Dear colleague,

You can obtain the anharmonic zero-point energy $E_0$ of an asymmetric top from its harmonic wavenumbers $\omega_i$ and fundamentals $\nu_i$, with a remainder in which no off-diagonal constant $x_{ij}$ appears. In second-order vibrational perturbation theory the levels are
\begin{equation}
E(v)=G_0+\sum_i\omega_i n_i+\sum_{i\le j}x_{ij}n_in_j,\qquad n_i=v_i+\tfrac12,
\label{levels}
\end{equation}
with $v_i=0,1,2,\dots$, a constant $G_0$ and anharmonicity constants $x_{ij}=x_{ji}$, and the lowest level is
\begin{equation}
\begin{split}
E_0&=G_0+\tfrac12\sum_i\omega_i+\tfrac14\sum_{i\le j}x_{ij}\\
&=G_0+\tfrac14\sum_i(\omega_i+\nu_i)-\tfrac14\sum_i x_{ii}.
\end{split}
\label{result}
\end{equation}
I derive both equations twice, first from the individual levels and then from the partition function.

\subsection*{Premises and notation}

Energies are divided by $hc$ and measured from the minimum of one Born--Oppenheimer surface. The total angular momentum is $J=0$, and $\nu_i$ is the distance from the ground level to the level with one quantum in mode $i$. In dimensionless normal coordinates, with $[q_i,p_j]=\mathrm{i}\delta_{ij}$, Watson's Hamiltonian expanded about equilibrium is $H=H_0+\lambda H_1+\lambda^2H_2$, where
\begin{align}
H_0&=\tfrac12\sum_i\omega_i(p_i^2+q_i^2),\qquad
H_1=\tfrac16\sum_{ijk}\phi_{ijk}q_iq_jq_k,\\
H_2&=\tfrac1{24}\sum_{ijkl}\phi_{ijkl}q_iq_jq_kq_l+\sum_\alpha B_\alpha\left(\pi_\alpha^2-\tfrac14\right),\\
\pi_\alpha&=\sum_{i<j}\zeta^\alpha_{ij}\left(\sqrt{\omega_j/\omega_i}\,q_ip_j-\sqrt{\omega_i/\omega_j}\,q_jp_i\right).
\end{align}
The $\phi$ are derivatives of the potential at its minimum, the $B_\alpha$ are the equilibrium rotational constants about the principal axes $\alpha=a,b,c$, and the $\zeta^\alpha_{ij}$ are Coriolis constants. Sums are unrestricted unless marked. The parameter $\lambda$ counts orders; I keep terms through $\lambda^2$ and then set $\lambda=1$.

Two functions of a set of numbers $y_i$ will be needed. The first is
\begin{equation}
K(y)=\sum_\alpha B_\alpha\left\{\sum_{i<j}(\zeta^\alpha_{ij})^2\left[\left(\frac{\omega_i}{\omega_j}+\frac{\omega_j}{\omega_i}\right)y_iy_j-\frac12\right]-\frac14\right\}.
\end{equation}
The second is a sum over the eight choices of signs $s_1,s_2,s_3=\pm1$, with $\Omega_s=s_1\omega_i+s_2\omega_j+s_3\omega_k$:
\begin{equation}
S_{ijk}(y)=\frac14\sum_s\frac{(y_i+s_1/2)(y_j+s_2/2)(y_k+s_3/2)}{\Omega_s}.
\label{Sdef}
\end{equation}
Terms of odd degree in $y$ cancel between $s$ and $-s$. Bringing the rest to a common denominator gives
\begin{align}
S_{ijk}(y)&=\frac{\frac12\omega_i\omega_j\omega_k+\left[\omega_k(\omega_k^2-\omega_i^2-\omega_j^2)\,y_iy_j+\text{cyclic}\right]}{\Delta_{ijk}},\label{Sclosed}\\
\Delta_{ijk}&=(\omega_i+\omega_j+\omega_k)(\omega_i+\omega_j-\omega_k)(\omega_i-\omega_j+\omega_k)(\omega_i-\omega_j-\omega_k),
\end{align}
for repeated indices as well. I assume that no $\Delta_{ijk}$ vanishes.

\subsection*{First route: perturbation of each level}

For one oscillator, $q=(a+a^\dagger)/\sqrt2$ gives the diagonal elements $\langle q^2\rangle=\langle p^2\rangle=n$, $\langle q^4\rangle=\frac32n^2+\frac38$ and $\langle qp\rangle=-\langle pq\rangle=\mathrm{i}/2$. With $s=\pm1$, the off-diagonal ones are
\begin{align}
|\langle v+s|q|v\rangle|^2&=\tfrac12(n+s/2),\\
\langle v+s|q^3|v\rangle&=\tfrac32(n+s/2)\langle v+s|q|v\rangle,\\
|\langle v+2s|q^2|v\rangle|^2&=\tfrac14(n+s/2)(n+3s/2),\\
|\langle v+3s|q^3|v\rangle|^2&=\tfrac18(n+s/2)(n+3s/2)(n+5s/2).
\end{align}
These vanish when the final quantum number would be negative, so the lowest levels need no separate treatment.

The odd operator $H_1$ has no diagonal element. In $\pi_\alpha^2$, products of two different pairs of modes are odd in some mode and drop out, so that
\begin{equation}
\langle v|H_2|v\rangle=\sum_i\frac{\phi_{iiii}}{64}(4n_i^2+1)+\sum_{i<j}\frac{\phi_{iijj}}4n_in_j+K(n).
\label{first}
\end{equation}

At second order each state $v'$ adds $-|\langle v'|H_1|v\rangle|^2$ divided by its harmonic energy above $v$. There are four kinds of such states. If $v_k$ changes by one, the terms $q_k^3$ and $q_i^2q_k$ contribute to the same amplitude. With $L_k=\frac14\phi_{kkk}n_k+\frac12\sum_{i\ne k}\phi_{iik}n_i$, the shift is
\begin{equation}
-\sum_s\frac{(n_k+s/2)(L_k+s\phi_{kkk}/8)^2}{2s\omega_k}
=-\frac{L_k^2+\frac12\phi_{kkk}n_kL_k+\frac1{64}\phi_{kkk}^2}{2\omega_k}.
\end{equation}
If $v_k$ changes by three, it is
\begin{equation}
-\frac{\phi_{kkk}^2}{288}\sum_s\frac{(n_k+s/2)(n_k+3s/2)(n_k+5s/2)}{3s\omega_k}
=-\frac{\phi_{kkk}^2(12n_k^2+5)}{1152\,\omega_k}.
\end{equation}
If $v_i$ changes by two and a different $v_k$ by one, it is, with $t=\pm1$,
\begin{equation}
\begin{split}
&-\frac{\phi_{iik}^2}{32}\sum_{s,t}\frac{(n_i+s/2)(n_i+3s/2)(n_k+t/2)}{2s\omega_i+t\omega_k}\\
&\qquad=\phi_{iik}^2\,\frac{\omega_k(4n_i^2+3)-32\,\omega_in_in_k}{64(4\omega_i^2-\omega_k^2)}.
\end{split}
\end{equation}
If three different modes $i<j<k$ change by one each, Eq.~\eqref{Sdef} gives the shift $-\frac12\phi_{ijk}^2S_{ijk}(n)$.

Each of these shifts, like Eq.~\eqref{first}, is a constant plus a quadratic form in the $n_i$. The coefficient of $n_i$ therefore remains $\omega_i$, which proves Eq.~\eqref{levels}. Summing over modes and collecting terms, I find
\begin{align}
x_{ii}={}&\frac{\phi_{iiii}}{16}-\sum_k\frac{\phi_{iik}^2(8\omega_i^2-3\omega_k^2)}{16\,\omega_k(4\omega_i^2-\omega_k^2)},\label{xii}\\
x_{ij}={}&\frac{\phi_{iijj}}4-\sum_k\left[\frac{\phi_{iik}\phi_{jjk}}{4\omega_k}+\frac{\phi_{ijk}^2\,\omega_k(\omega_k^2-\omega_i^2-\omega_j^2)}{2\Delta_{ijk}}\right]\notag\\
&+\sum_\alpha B_\alpha(\zeta^\alpha_{ij})^2\left(\frac{\omega_i}{\omega_j}+\frac{\omega_j}{\omega_i}\right)\qquad(i<j),\\
G_0={}&\sum_i\left(\frac{\phi_{iiii}}{64}-\frac{7\phi_{iii}^2}{576\,\omega_i}\right)+\frac3{64}\sum_{i\ne k}\frac{\phi_{iik}^2\,\omega_k}{4\omega_i^2-\omega_k^2}\notag\\
&-\frac14\sum_{i<j<k}\frac{\phi_{ijk}^2\,\omega_i\omega_j\omega_k}{\Delta_{ijk}}+K(0).\label{G0}
\end{align}

Setting every $n_i=\frac12$ in Eq.~\eqref{levels} gives the first line of Eq.~\eqref{result}. Raising one $n_i$ to $\frac32$ gives
\begin{equation}
\nu_i=\omega_i+2x_{ii}+\tfrac12\sum_{j\ne i}x_{ij}.
\label{nu}
\end{equation}
In the sum over $i$ each pair of modes occurs twice, hence
\begin{equation}
\tfrac14\sum_i(\omega_i+\nu_i)=\tfrac12\sum_i\omega_i+\tfrac12\sum_ix_{ii}+\tfrac14\sum_{i<j}x_{ij}.
\end{equation}
The off-diagonal constants have the weight $\frac14$ that they have in $E_0$, while the diagonal ones have $\frac12$ instead of $\frac14$. Subtracting $\frac14\sum_ix_{ii}$ and adding $G_0$ gives the second line of Eq.~\eqref{result}.

For a diatomic molecule at $J=0$ the Hamiltonian has one mode and no $B_\alpha$ terms. Equation~\eqref{nu} then gives $x_{11}=(\nu-\omega)/2$, and Eq.~\eqref{result} becomes
\begin{equation}
E_0=G_0+\tfrac38\omega+\tfrac18\nu.
\end{equation}

\subsection*{Second route: the free energy}

Now I start again from $H$, without Eq.~\eqref{levels}. Let $\beta=hc/k_BT$, $Z=\operatorname{Tr}e^{-\beta H}$ and $F=-\beta^{-1}\ln Z=F_0+\lambda^2\delta F$, where $F_0$ is the harmonic free energy. Brackets now denote averages in the canonical ensemble of $H_0$. With $z_i=e^{-\beta\omega_i}$ and $q_i(\tau)=e^{\tau H_0}q_ie^{-\tau H_0}$,
\begin{align}
\langle q_i^2\rangle=\langle p_i^2\rangle&=N_i=\frac12+\frac{z_i}{1-z_i},\\
D_i(\tau)=\langle q_i(\tau)q_i(0)\rangle&=\frac12\sum_{s=\pm1}(N_i+s/2)\,e^{-s\omega_i\tau}.
\end{align}
Since $\langle H_1\rangle=0$, the cumulant expansion gives
\begin{equation}
\delta F=\langle H_2\rangle-\frac12\int_0^\beta\langle H_1(\tau)H_1(0)\rangle\,d\tau.
\end{equation}

The ensemble is Gaussian, so Wick's theorem applies. The quartic term has three pairings. Contractions between different modes vanish and $\langle q_ip_i\rangle=-\langle p_iq_i\rangle=\mathrm{i}/2$, so the $B_\alpha$ terms give $K(N)$. Of the fifteen pairings in the cubic product, nine join the two factors $H_1$ by one $D$ and six join them by three. The identity $(N_i+s/2)e^{-s\beta\omega_i}=N_i-s/2$ evaluates each integral at its upper limit, where reversing all signs reproduces the contribution of the lower limit. Thus
\begin{equation}
\int_0^\beta D_k\,d\tau=\frac1{\omega_k},\qquad
\int_0^\beta D_iD_jD_k\,d\tau=S_{ijk}(N),
\end{equation}
and
\begin{equation}
\begin{split}
\delta F={}&\frac18\sum_{ij}\phi_{iijj}N_iN_j-\sum_k\frac1{8\omega_k}\Big(\sum_i\phi_{iik}N_i\Big)^2\\
&-\frac1{12}\sum_{ijk}\phi_{ijk}^2S_{ijk}(N)+K(N).
\end{split}
\label{dF}
\end{equation}
By Eq.~\eqref{Sclosed}, $\delta F=C+Q(N)$, where $Q$ is homogeneous of degree two and
\begin{equation}
C=-\frac1{24}\sum_{ijk}\frac{\phi_{ijk}^2\,\omega_i\omega_j\omega_k}{\Delta_{ijk}}+K(0).
\label{C}
\end{equation}

To extract the spectrum, take the $\omega_i$ to be rationally independent, so that no two harmonic levels coincide. The odd operator $H_1$ shifts none of them at first order; call their second-order shifts $\delta E(v)$. Expanding $Z=\sum_ve^{-\beta E(v)}$ to order $\lambda^2$ gives
\begin{equation}
\delta F=\sum_v\delta E(v)\prod_i(1-z_i)z_i^{v_i}
=\delta E(0)+\sum_i(\nu_i-\omega_i)z_i+\cdots,
\label{series}
\end{equation}
where the dots stand for higher degrees in the $z_i$. Different monomials in the $z_i$ are different exponentials in $\beta$, so their coefficients can be compared with those of $C+Q(N)$. As $N_i=\frac12+z_i+\cdots$,
\begin{equation}
\delta E(0)=C+Q(\tfrac12),\qquad
\nu_i-\omega_i=\left.\frac{\partial Q}{\partial N_i}\right|_{N=1/2},
\end{equation}
with every $N_i$ set to $\frac12$. Euler's theorem, $\sum_iN_i\,\partial Q/\partial N_i=2Q$, now gives $Q(\frac12)=\frac14\sum_i(\nu_i-\omega_i)$. Adding the harmonic energy $\frac12\sum_i\omega_i$, I obtain
\begin{equation}
E_0=C+\tfrac14\sum_i(\omega_i+\nu_i).
\label{mean}
\end{equation}
The equal weights of $\omega_i$ and $\nu_i$ thus follow from the degree of $Q$.

It remains to identify $C$. The geometric distribution of each $v_i$ gives $\langle n_i^2\rangle=2N_i^2-\frac14$ and, for $i\ne j$, $\langle n_in_j\rangle=N_iN_j$. Shifts of the form $G_0+\sum_{i\le j}x_{ij}n_in_j$ therefore average to
\begin{equation}
G_0-\tfrac14\sum_ix_{ii}+2\sum_ix_{ii}N_i^2+\sum_{i<j}x_{ij}N_iN_j.
\end{equation}
One choice of $G_0$ and the $x_{ij}$ makes this equal to $C+Q(N)$, and Eq.~\eqref{series} fixes all shifts once $\delta F$ is known. This proves Eq.~\eqref{levels} again, with
\begin{equation}
C=G_0-\tfrac14\sum_ix_{ii},
\end{equation}
and turns Eq.~\eqref{mean} into Eq.~\eqref{result}.

You can check the routes against each other by forming $G_0-\frac14\sum_ix_{ii}$ from Eqs.~\eqref{xii} and \eqref{G0}. The quartic constants cancel, $\phi_{iii}^2$ acquires the coefficient $1/(72\omega_i)$, and $\phi_{iik}^2$ acquires $\omega_i^2/[8\omega_k(4\omega_i^2-\omega_k^2)]$. These are the terms of Eq.~\eqref{C} with repeated indices. The remainder $C$ is thus free of quartic constants, but it retains cubic and Coriolis couplings between modes.

\subsection*{What each route assumes}

Both routes use one potential surface, $J=0$ and truncation at $\lambda^2$. Both require $\Delta_{ijk}\ne0$, which excludes the Fermi resonances $\omega_k=\omega_i+\omega_j$ and $\omega_k=2\omega_i$.

The first route assumes that each harmonic level to which it is applied is nondegenerate. Its passage from Eq.~\eqref{levels} to Eq.~\eqref{result} uses no force constants, so it holds for any set of levels that obeys Eq.~\eqref{levels}. For such levels the first overtone of mode $i$ lies at $2\nu_i+2x_{ii}$, which lets you determine $x_{ii}$ without combination bands. The constant $G_0$ cancels from every transition wavenumber, so you must take it from the Hamiltonian.

The second route treats $Z$ as a formal power series in $\lambda$ about a Gaussian ensemble, at arbitrary temperature. It assumes rationally independent $\omega_i$ in order to compare coefficients. Its results are rational functions of the $\omega_i$, so they extend by continuity to other wavenumbers for which the levels concerned are nondegenerate and $\Delta_{ijk}\ne0$.

Equation~\eqref{Sdef} also gives $S_{ijk}(\frac12)=1/[4(\omega_i+\omega_j+\omega_k)]$, so $E_0$ contains no resonance denominator. The poles of $C$ therefore cancel those of $\frac14\sum_i\nu_i$. The $\nu_i$ in Eq.~\eqref{result} must accordingly be the second-order fundamentals: if you insert values that stay finite as a resonance is approached, the pole of $C$ is left uncancelled.

\subsection*{A model of H$_2$O}

Take a model with the symmetry of H$_2$O, in which modes 1, 2 and 3 are the symmetric stretch, the bend and the antisymmetric stretch. All its parameters are assumed round values, so the results belong to the model. In cm$^{-1}$ they are
\begin{equation*}
\begin{array}{lll}
\omega_1=3800, & \omega_2=1650, & \omega_3=3900,\\
\phi_{111}=-1800, & \phi_{112}=100, & \phi_{122}=300,\\
\phi_{222}=-300, & \phi_{133}=-1800, & \phi_{233}=300,\\
\phi_{1111}=750, & \phi_{2222}=-50, & \phi_{3333}=750,\\
\phi_{1122}=-300, & \phi_{1133}=750, & \phi_{2233}=-350,\\
B_a=30, & B_b=15, & B_c=10.
\end{array}
\end{equation*}
I also assume $\zeta^c_{23}=1$ and set the remaining independent force and Coriolis constants to zero. The first route gives, again in cm$^{-1}$,
\begin{equation*}
\begin{array}{lll}
x_{11}=-42.7, & x_{22}=-17.8, & x_{33}=-49.8,\\
x_{12}=-14.4, & x_{13}=-166.4, & x_{23}=-13.5,\\
\nu_1=3624.3, & \nu_2=1600.5, & \nu_3=3710.5,
\end{array}
\end{equation*}
with $G_0=0.9$ cm$^{-1}$ and $E_0=4599.8$ cm$^{-1}$, or $55.03$ kJ/mol. The second route, through Eq.~\eqref{dF} at $N_i=\frac12$, gives the same $E_0=4599.8$ cm$^{-1}$.

The harmonic estimate $\frac12\sum_i\omega_i=4675.0$ cm$^{-1}$ lies above this value, and the fundamental estimate $\frac12\sum_i\nu_i=4467.6$ cm$^{-1}$ lies below it. Their mean, $4571.3$ cm$^{-1}$, contains the whole off-diagonal contribution $\frac14\sum_{i<j}x_{ij}=-48.6$ cm$^{-1}$. Adding $C=28.5$ cm$^{-1}$ from Eq.~\eqref{C} to that mean gives you $E_0$.

The cancellation between the poles of $C$ and of $\frac14\sum_i\nu_i$ shows in this model when $\omega_1$ is lowered from 3800 cm$^{-1}$ toward the Fermi resonance at $2\omega_2=3300$ cm$^{-1}$, with all other parameters held fixed. I plot the two terms that Eq.~\eqref{mean} adds to the harmonic estimate, $\frac14\sum_i(\nu_i-\omega_i)$ and $C$, together with their sum. You can see the two terms diverge in opposite directions as the resonance is approached, while their sum $E_0-\frac12\sum_i\omega_i$ stays finite and changes only slowly.

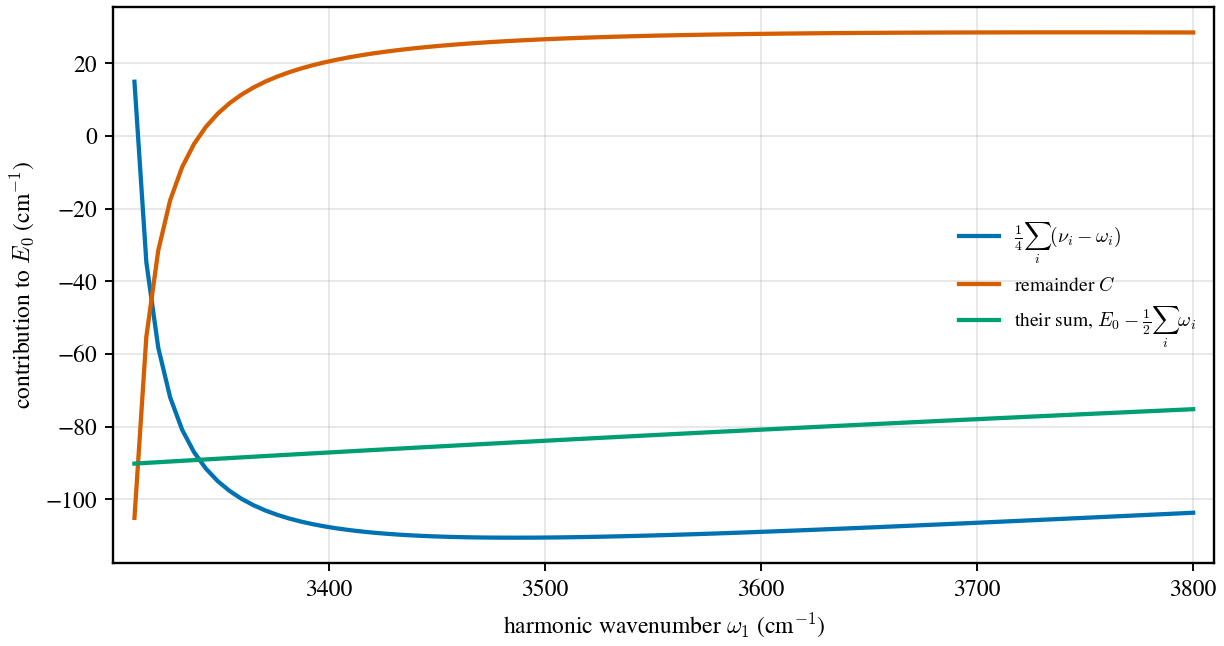

